\section*{Buoyant flow in a horizontal Bridgman melt and its magnetic damping}

\paragraph{Problem.}
A horizontal layer of gallium-doped germanium melt has depth $H=$ 5 mm, a uniform axial temperature gradient $G=\partial T/\partial x=$ 5 K/cm and a vertical magnetic field $B=$ 0.5 T. Gravity is $g=$ 9.81 m/s$^2$. The melt is a model with assumed density $\rho=$ 5500 kg/m$^3$, kinematic viscosity $\nu=$ 1.3 × 10⁻⁷ m$^2$/s, thermal expansion coefficient $\beta=$ 10⁻⁴ K$^{-1}$ and electrical conductivity $\sigma=$ 1.5 × 10⁶ S/m. Find the peak speed without and with the field, the core shear rate and the wall-layer thickness.

\paragraph{Premises.}
The $z$ axis points up from mid-depth, and rigid walls lie at $z=\pm H/2$. The flow $u(z)$ along $x$ is steady, with zero net volume flux and zero net transverse current. Gallium is uniformly distributed, density varies with temperature in the buoyancy term alone (Boussinesq), and the induced magnetic field is neglected.

\paragraph{Result.}
With $\mathrm{Ha}=BH\sqrt{\sigma/(\rho\nu)}$,
\begin{equation}
u_{\max}=\frac{g\beta GH^3}{72\sqrt3\,\nu}\quad(B=0),
\end{equation}
\begin{equation}
u=-\frac{\rho g\beta G}{\sigma B^2}\left[z-\frac H2\,\frac{\sinh(\mathrm{Ha}\,z/H)}{\sinh(\mathrm{Ha}/2)}\right]\quad(B>0).
\end{equation}
For $\mathrm{Ha}\gg1$ the core is linear, $u=-\rho g\beta Gz/(\sigma B^2)$, between wall layers of thickness $\delta=H/\mathrm{Ha}$. The peak speed is 3.78 mm/s without the field and 0.0164 mm/s with it.

\paragraph{Proof.}
Vertical balance gives $\partial p/\partial z=-\rho g[1-\beta(T-T_0)]$, where $T_0$ is the reference temperature. Differentiating in $x$ and integrating in $z$ gives $\partial p/\partial x=\rho g\beta Gz+P$, with $P$ constant.

The transverse current density is $j_y=\sigma(E_y-uB)$. In steady flow independent of $y$, $E_y$ is uniform; zero net current and zero flux then give $E_y=0$. The axial force density is $j_yB=-\sigma B^2u$, so
\begin{equation}
\rho\nu u''-\sigma B^2u=\rho g\beta Gz+P .
\end{equation}
The part of $u$ driven by $P$ vanishes at the walls and has one sign between them, so zero flux requires $P=0$.

For $B=0$, two integrations with no slip give
\begin{equation}
u=\frac{g\beta G}{6\nu}\left(z^3-\frac{H^2z}{4}\right).
\end{equation}
Its derivative vanishes at $z=\pm H/(2\sqrt3)$, which yields (1).

For $B>0$, the linear particular solution plus the odd homogeneous solution that restores no slip is (2). Near the upper wall and for $\mathrm{Ha}\gg1$, the ratio of hyperbolic sines tends to $\exp[-(H/2-z)/\delta]$; the lower wall follows by symmetry. Setting $u'=0$ in (2) locates the peaks at $z=\pm z_m$:
\begin{equation}
z_m=\frac{H}{\mathrm{Ha}}\,\operatorname{arcosh}\frac{2\sinh(\mathrm{Ha}/2)}{\mathrm{Ha}} .
\end{equation}
With $\mathrm{Gr}=g\beta GH^4/\nu^2$, the core law reads $|u|H/\nu=(\mathrm{Gr}/\mathrm{Ha}^2)\,|z|/H$.

\paragraph{Numerical solution.}
\begin{itemize}
\item Equation (1) gives $u_{\max}=$ 3.78 mm/s.
\item The Hartmann number is $\mathrm{Ha}=$ 115, so $\delta=$ 0.0437 mm.
\item The buoyancy coefficient is $\rho g\beta G=$ 2700 kg m$^{-3}$ s$^{-2}$, and the damping coefficient is $\sigma B^2=$ 3.75 × 10⁵ kg m$^{-3}$ s$^{-1}$. Their quotient is the core shear rate, 0.00719 s$^{-1}$.
\item Equation (5) gives $z_m=$ 2.32 mm. Inserted in (2), it gives a peak speed of 0.0164 mm/s.
\end{itemize}
In this model the field lowers the peak speed by a factor of 231.

The peak speed stays near its field-free value in weak fields, then falls and approaches from below the core law extended to the wall, $\rho g\beta GH/(2\sigma B^2)$. These two limits cross at $B=$ 34.5 mT, well below the given field. The plot shows the peak speed from (2) and (5) against $B$, with $H=$ 5 mm, $G=$ 5 K/cm and the assumed melt properties held fixed.

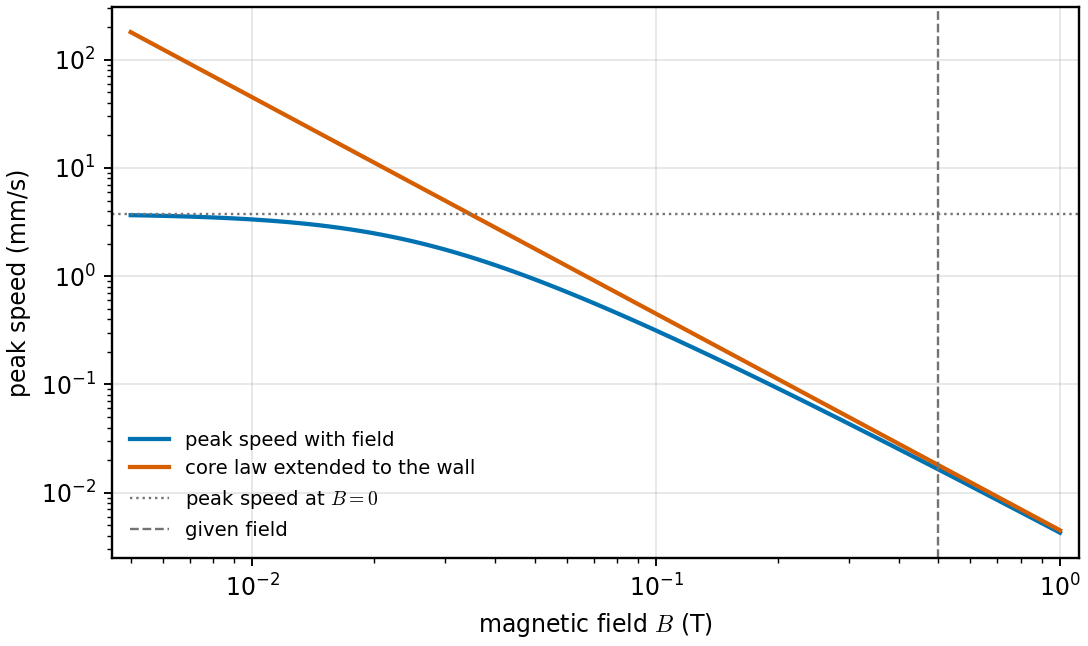

